# The Dirac–Coulomb radial Green function by two routes

## The problem

Use units $\hbar=m_e=c=1$. An electron moves in the potential $-a/r$ of a fixed point nucleus, with $a=Z\alpha>0$. Write its spinor as $r^{-1}(P\,\Omega_{\kappa m_j},\ iQ\,\Omega_{-\kappa m_j})$, where the $\Omega$ are spherical spinors and $\kappa=-1$ for $s_{1/2}$. On $u=(P,Q)^T$ the Hamiltonian acts as

$$H=\begin{pmatrix}1-a/r&-\partial_r+\kappa/r\\ \partial_r+\kappa/r&-1-a/r\end{pmatrix}.$$

We seek the $2\times2$ kernel defined by

$$(H-E)\,G(r,r')=\delta(r-r')\,\mathbb 1. \tag{1}$$

Let $E$ lie in the complex plane cut along the real axis for $|E|\ge1$. With principal square roots, define

$$s=\sqrt{1+E},\quad t=\sqrt{1-E},\quad k=st,\quad \nu=\frac{aE}{k},\quad b=\frac ak,\quad \gamma=\sqrt{\kappa^2-a^2}.$$

Then $\operatorname{Re}k>0$, and $b^2-\nu^2=a^2$ gives

$$\kappa^2-b^2=\gamma^2-\nu^2. \tag{2}$$

We require $\gamma>1/2$. Solutions near the origin behave as $r^{\pm\gamma}$, and $r^{-\gamma}$ is then not square integrable. As a function of $r$, $G$ must therefore behave as $r^\gamma$ at the origin and decay at infinity.

## Shared tools

> **Predict.** At large $r$ the solutions contain $e^{\pm kr}$. Which constant spinors accompany these exponentials?

Without the $1/r$ terms the equations are $\partial_rP=s^2Q$ and $\partial_rQ=t^2P$, so the spinors are $(s,\pm t)^T$. Take them as a basis:

$$u=Tv,\qquad T=\begin{pmatrix}s&s\\t&-t\end{pmatrix},\qquad v=\begin{pmatrix}f\\g\end{pmatrix}.$$

Put $x=2kr$, $\theta=x\,\partial_x$, $A=\theta-x/2+\nu$ and $B=\theta+x/2-\nu$. Since $at/s=b-\nu$ and $as/t=b+\nu$, the two rows of $(H-E)Tv$ are $t(p+q)/r$ and $s(p-q)/r$, where $p=Bg+(\kappa-b)f$ and $q=-Af-(\kappa+b)g$. Hence

$$T^T(H-E)T=\frac{2k}{r}N,\qquad N=\begin{pmatrix}\kappa-b&B\\-A&-(\kappa+b)\end{pmatrix}. \tag{3}$$

Multiplying out $BA$ and $AB$, and using (2), gives

$$\kappa^2-b^2-BA=D_{\nu-1/2},\qquad \kappa^2-b^2-AB=D_{\nu+1/2}, \tag{4}$$

$$D_\lambda=-\theta^2+\frac{x^2}{4}+\gamma^2-\lambda x.$$

The equation $D_\lambda f=0$ is Whittaker's equation for $x^{1/2}f$. Its standard solutions are

$$M_{\lambda,\gamma}(x)=x^{\gamma+1/2}e^{-x/2}\,{}_1F_1(\gamma+\tfrac12-\lambda;\,2\gamma+1;\,x)$$

and $W_{\lambda,\gamma}(x)$, which behaves as $x^\lambda e^{-x/2}$ at infinity. Abbreviate

$$m_\pm=x^{-1/2}M_{\nu\pm1/2,\gamma}(x),\qquad w_\pm=x^{-1/2}W_{\nu\pm1/2,\gamma}(x).$$

The Whittaker recurrence relations then read

$$\begin{aligned}Am_-&=(\gamma+\nu)m_+,& Bm_+&=(\gamma-\nu)m_-,\\ Aw_-&=-w_+,& Bw_+&=-(\gamma^2-\nu^2)w_-.\end{aligned} \tag{5}$$

For both derivations, exclude $\gamma-\nu=0,-1,-2,\dots$

## Route 1: match two homogeneous solutions

### Solve on each side of the source

For $r\ne r'$, each column of $G$ equals $Tv$ with $Nv=0$, that is,

$$Af=-(\kappa+b)g,\qquad Bg=-(\kappa-b)f.$$

> **Predict.** Eliminate one unknown. Do $f$ and $g$ carry the same first Whittaker index?

They do not: (4) gives $D_{\nu-1/2}f=0$ and $D_{\nu+1/2}g=0$. The first-order equations fix the relative coefficients through (5) and (2). The solution regular at the origin and the solution decaying at infinity are

$$v^0=\begin{pmatrix}(\gamma-\nu)m_-\\-(\kappa-b)m_+\end{pmatrix},\qquad v^\infty=\begin{pmatrix}(\kappa+b)w_-\\w_+\end{pmatrix}. \tag{6}$$

Write $u^0=Tv^0=(P^0,Q^0)^T$ and $u^\infty=Tv^\infty=(P^\infty,Q^\infty)^T$.

### Join them

> **Predict.** Which must jump at $r=r'$ to produce the delta function, $G$ or its derivative?

The operator is of first order, so $G$ itself jumps. The derivative term of $H$ is $-J\partial_r$, with $J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}$ and $J^2=-\mathbb 1$. Integrating (1) across $r'$ shows that the jump must equal $J$. Try

$$G(r,r')=\frac1\Delta\begin{cases}u^0(r)\,u^\infty(r')^T,&r<r',\\ u^\infty(r)\,u^0(r')^T,&r>r'.\end{cases}$$

Its jump is $(P^\infty Q^0-P^0Q^\infty)J/\Delta$, so $\Delta$ must be the Wronskian $P^\infty Q^0-P^0Q^\infty$. With $\det T=-2k$ and (2),

$$\Delta=2k\left[(\gamma-\nu)\,m_-w_++(\gamma^2-\nu^2)\,m_+w_-\right].$$

> **Predict.** At which radius may this be evaluated?

Any radius serves: solved for $\partial_ru$, the radial system has a traceless coefficient matrix, so $\Delta$ is constant. Take $x\to0$, where

$$m_\pm\sim x^\gamma,\qquad w_+\sim\frac{\Gamma(2\gamma)}{\Gamma(\gamma-\nu)}x^{-\gamma},\qquad w_-\sim\frac{\Gamma(2\gamma)}{\Gamma(\gamma-\nu+1)}x^{-\gamma}.$$

The square bracket becomes $[(\gamma-\nu)+(\gamma+\nu)]\,\Gamma(2\gamma)/\Gamma(\gamma-\nu)$. Therefore

$$\Delta=\frac{2k}{C},\qquad C=\frac{\Gamma(\gamma-\nu)}{\Gamma(1+2\gamma)}.$$

With $x'=2kr'$, the result for $r<r'$ is

$$G(r,r')=\frac{C}{2k}\,T\,v^0(x)\,v^\infty(x')^T\,T^T, \tag{7}$$

and $G(r,r')=G(r',r)^T$ supplies $r>r'$. Written out, the first element for $r<r'$ is

$$\boxed{\begin{aligned}G_{11}={}&\frac{(1+E)\,\Gamma(\gamma-\nu)}{4k^2\sqrt{rr'}\;\Gamma(1+2\gamma)}\\&\times\left[(\gamma-\nu)M_{\nu-1/2,\gamma}(2kr)-\left(\kappa-\frac ak\right)M_{\nu+1/2,\gamma}(2kr)\right]\\&\times\left[\left(\kappa+\frac ak\right)W_{\nu-1/2,\gamma}(2kr')+W_{\nu+1/2,\gamma}(2kr')\right].\end{aligned}} \tag{8}$$

To change the row index to 2, replace one factor $s$ of $1+E=s^2$ by $t$ and reverse the sign of the $M_{\nu+1/2,\gamma}$ term. For the column index, do the same with the $W_{\nu+1/2,\gamma}$ term.

## Route 2: factorise and sum over Sturmians

Assume now that $k$ is real and positive and that $\operatorname{Re}\nu<\gamma$. Because $\delta(r-r')=2k\,\delta(x-x')$, equation (3) turns (1) into

$$G=\frac1{2k}\,T\,\mathcal G\,T^T,\qquad N\mathcal G=x\,\delta(x-x')\,\mathbb 1. \tag{9}$$

### Reduce to scalar problems

> **Predict.** Which matrix operator, placed to the right of $N$, makes the product diagonal?

Reverse the sign of $b$ in the diagonal entries of $N$. The off-diagonal terms of the product cancel, and (4) gives

$$N\begin{pmatrix}\kappa+b&B\\-A&-(\kappa-b)\end{pmatrix}=\begin{pmatrix}D_{\nu-1/2}&0\\0&D_{\nu+1/2}\end{pmatrix}.$$

Let $D_\lambda R_\lambda(x,x')=x\,\delta(x-x')$ and write $R_\pm=R_{\nu\pm1/2}$. With $A$ and $B$ acting on $x$, a solution of (9) is

$$\mathcal G=\begin{pmatrix}(\kappa+b)R_-&BR_+\\-AR_-&-(\kappa-b)R_+\end{pmatrix}. \tag{10}$$

### Expand in a discrete basis

The Sturmian functions, built from Laguerre polynomials,

$$\phi_n(x)=\sqrt{\frac{n!}{\Gamma(n+2\gamma+1)}}\;x^\gamma e^{-x/2}L_n^{(2\gamma)}(x),\qquad n=0,1,2,\dots,$$

are orthonormal and complete on $(0,\infty)$ with measure $dx$. Laguerre's equation gives $D_\lambda\phi_n=(n+\gamma+\tfrac12-\lambda)\,x\,\phi_n$.

> **Predict.** Does the expansion of $R_\lambda$ need a continuum integral?

It does not, because the discrete set already resolves $\delta(x-x')$:

$$R_\lambda(x,x')=\sum_{n=0}^\infty\frac{\phi_n(x)\phi_n(x')}{n+\gamma+\frac12-\lambda}.$$

### Sum the series

> **Predict.** How can the denominator be turned into the $n$th power needed for a generating function?

Write its reciprocal as $\int_0^\infty e^{-(n+\gamma+1/2-\lambda)\tau}d\tau$. For $\lambda=\nu\pm1/2$, all these integrals converge because $\operatorname{Re}\nu<\gamma$. The spectral theorem for $x^{-1}D_0$ allows the sum to be taken first, and the Hille–Hardy formula evaluates it:

$$\sum_n\phi_n(x)\phi_n(x')\,e^{-(n+\gamma+1/2)\tau}=\frac{e^{-\frac12(x+x')\coth(\tau/2)}}{2\sinh(\tau/2)}\,I_{2\gamma}\!\left(\frac{\sqrt{xx'}}{\sinh(\tau/2)}\right).$$

Here $I_{2\gamma}$ is the modified Bessel function. Substitute $\sinh\xi=1/\sinh(\tau/2)$, so that $\coth(\tau/2)=\cosh\xi$, $e^{\tau/2}=\coth(\xi/2)$ and $d\tau/[2\sinh(\tau/2)]=-d\xi$. Then

$$R_\lambda=\int_0^\infty\coth^{2\lambda}(\xi/2)\;e^{-\frac12(x+x')\cosh\xi}\,I_{2\gamma}\!\left(\sqrt{xx'}\sinh\xi\right)d\xi. \tag{11}$$

This is the standard integral representation of a product of Whittaker functions, valid for $\operatorname{Re}\lambda<\gamma+1/2$:

$$R_\lambda=\frac{\Gamma(\gamma+\frac12-\lambda)}{\Gamma(1+2\gamma)}\,\frac{M_{\lambda,\gamma}(x_<)\,W_{\lambda,\gamma}(x_>)}{\sqrt{xx'}},$$

where $x_<$ and $x_>$ are the smaller and larger of $x,x'$. With $C=\Gamma(\gamma-\nu)/\Gamma(1+2\gamma)$,

$$R_+=C\,m_+(x_<)\,w_+(x_>),\qquad R_-=C(\gamma-\nu)\,m_-(x_<)\,w_-(x_>).$$

### Assemble the matrix

> **Predict.** Do the derivatives in (10) generate a delta function, and what rank has $\mathcal G$ for $x<x'$?

The $R_\pm$ are continuous at $x=x'$, so no delta function arises. For $x<x'$ the derivatives act on $m_\pm$, and (5) gives

$$\mathcal G=C\begin{pmatrix}(\kappa+b)(\gamma-\nu)\,m_-(x)w_-(x')&(\gamma-\nu)\,m_-(x)w_+(x')\\-(\gamma^2-\nu^2)\,m_+(x)w_-(x')&-(\kappa-b)\,m_+(x)w_+(x')\end{pmatrix}.$$

By (2), this matrix has rank one:

$$\mathcal G=C\begin{pmatrix}(\gamma-\nu)m_-(x)\\-(\kappa-b)m_+(x)\end{pmatrix}\begin{pmatrix}(\kappa+b)w_-(x')&w_+(x')\end{pmatrix}.$$

For $x>x'$ the derivatives act on $w_\pm$ and give the transpose with $x$ and $x'$ exchanged. The kernel behaves as $x^\gamma$ at the origin and decays at infinity, so it meets both boundary conditions. Inserting it into (9) yields (7) and (8).

## Read off the poles

The factor $\Gamma(\gamma-\nu)$ has simple poles at $\nu=\gamma+n_r$, with $n_r=0,1,2,\dots$, that is, at

$$E_{n_r}=\left[1+\frac{a^2}{(\gamma+n_r)^2}\right]^{-1/2}.$$

> **Predict.** Does each of these poles survive in $G$ for both signs of $\kappa$?

For $n_r\ge1$ neither vector in (6) vanishes, so the pole survives. At $n_r=0$, equation (2) gives $b=|\kappa|$. For $\kappa>0$ both coefficients of $v^0$ then vanish and **the pole is absent**. For $\kappa<0$ the coefficient $\kappa-b=2\kappa$ is nonzero and the pole remains.

For $\kappa=-1$ it lies at $E_0=\gamma$, where $k=a$, $d\nu/dE=1/a^2$ and $m_+=w_+=x^\gamma e^{-x/2}$. Hence

$$\lim_{E\to E_0}(E_0-E)\,G_{11}=\frac{a(1+\gamma)}{\Gamma(1+2\gamma)}\,(4a^2rr')^\gamma e^{-a(r+r')},$$

which is $P(r)P(r')$ for the normalised $1s_{1/2}$ state.

Only the $\kappa=-1$ curve in the figure has a pole at $E_0$: the $\kappa=+1$ curve passes smoothly through that energy, while both diverge at $E_1$. The curves show $|G_{11}|$ from (8) at real $E$ for $Z$ = 83, $r$ = 0.5 and $r'$ = 2, which puts the poles at $E_0$ = 0.7957 and $E_1$ = 0.9476. On the logarithmic scale, a sharp dip marks a zero of $G_{11}$.

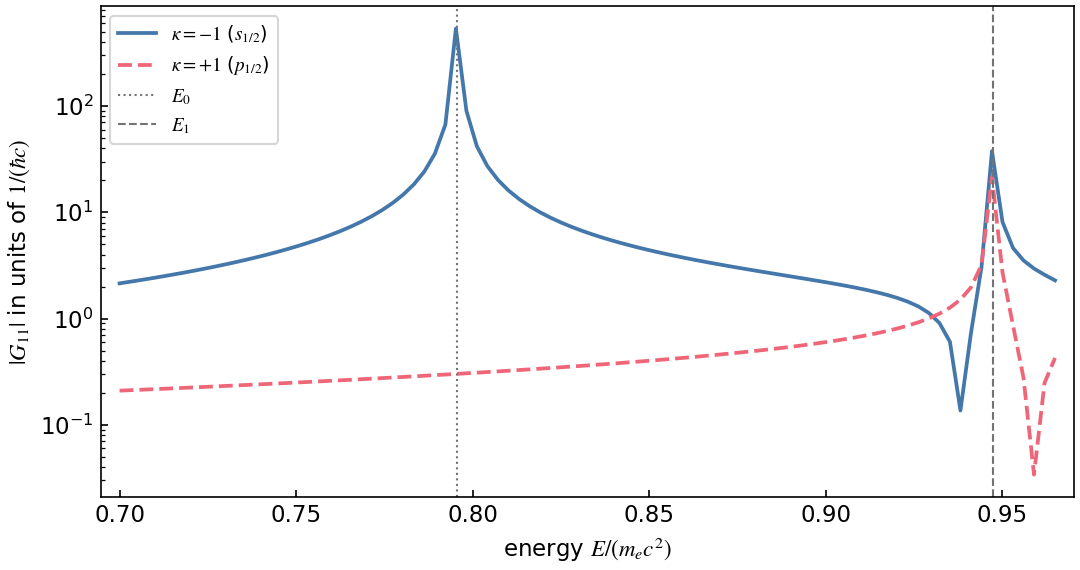

## Bi⁸²⁺ on the imaginary axis

Model the ion by a point nucleus with $Z$ = 83, and take $\kappa=-1$. Then $a$ = 0.6057 and $\gamma$ = 0.7957, which exceeds $1/2$.

> **Predict.** For $E=i\eta$ with real $\eta$, do the premises of Route 2 hold?

They do: $k=\sqrt{1+\eta^2}$ is real and $\nu=ia\eta/k$ is imaginary, so $\operatorname{Re}\nu=0<\gamma$. For the same reason no pole lies on this axis.

Choose $\eta$ = 1, $r$ = 0.5 and $r'$ = 2, with lengths in units of $\hbar/(m_ec)$. This gives $k$ = 1.414 and $\operatorname{Im}\nu$ = 0.4283. Since $2\gamma$ is not an integer, (8) can be evaluated with the connection formula

$$W_{\lambda,\gamma}=\frac{\Gamma(-2\gamma)}{\Gamma(\frac12-\gamma-\lambda)}M_{\lambda,\gamma}+\frac{\Gamma(2\gamma)}{\Gamma(\frac12+\gamma-\lambda)}M_{\lambda,-\gamma}.$$

Alternatively, integrate (11) and its $x$ derivative numerically and use (10) and (9). In units of $1/(\hbar c)$:

| Evaluation | $\operatorname{Re}G_{11}$ | $\operatorname{Im}G_{11}$ |
|---|---|---|
| Closed form (8) | 0.010765 | 0.064331 |
| Integrals (11) | 0.010765 | 0.064331 |

## What each route assumes

**Both routes** assume a fixed point charge, $\gamma>1/2$ and an energy outside the spectrum. They share the change of basis (3), the products (4) and the recurrences (5). Neither uses the result of the other.

**Route 1** uses one solution selected at each boundary, the jump condition and the small-$x$ limits of the Whittaker functions. Its normalisation comes from the Wronskian. It needs no completeness relation and applies directly to complex $k$ with $\operatorname{Re}k>0$.

**Route 2** uses the completeness of the Laguerre functions, the Hille–Hardy formula and the product integral, which supplies the normalisation. It needs no Wronskian or jump condition, but requires real $k>0$ and $\operatorname{Re}\nu<\gamma$. Both the Green function and (7) are analytic in $E$ off the spectrum, so the identity theorem extends their equality from the imaginary axis to the cut plane without the bound-state energies.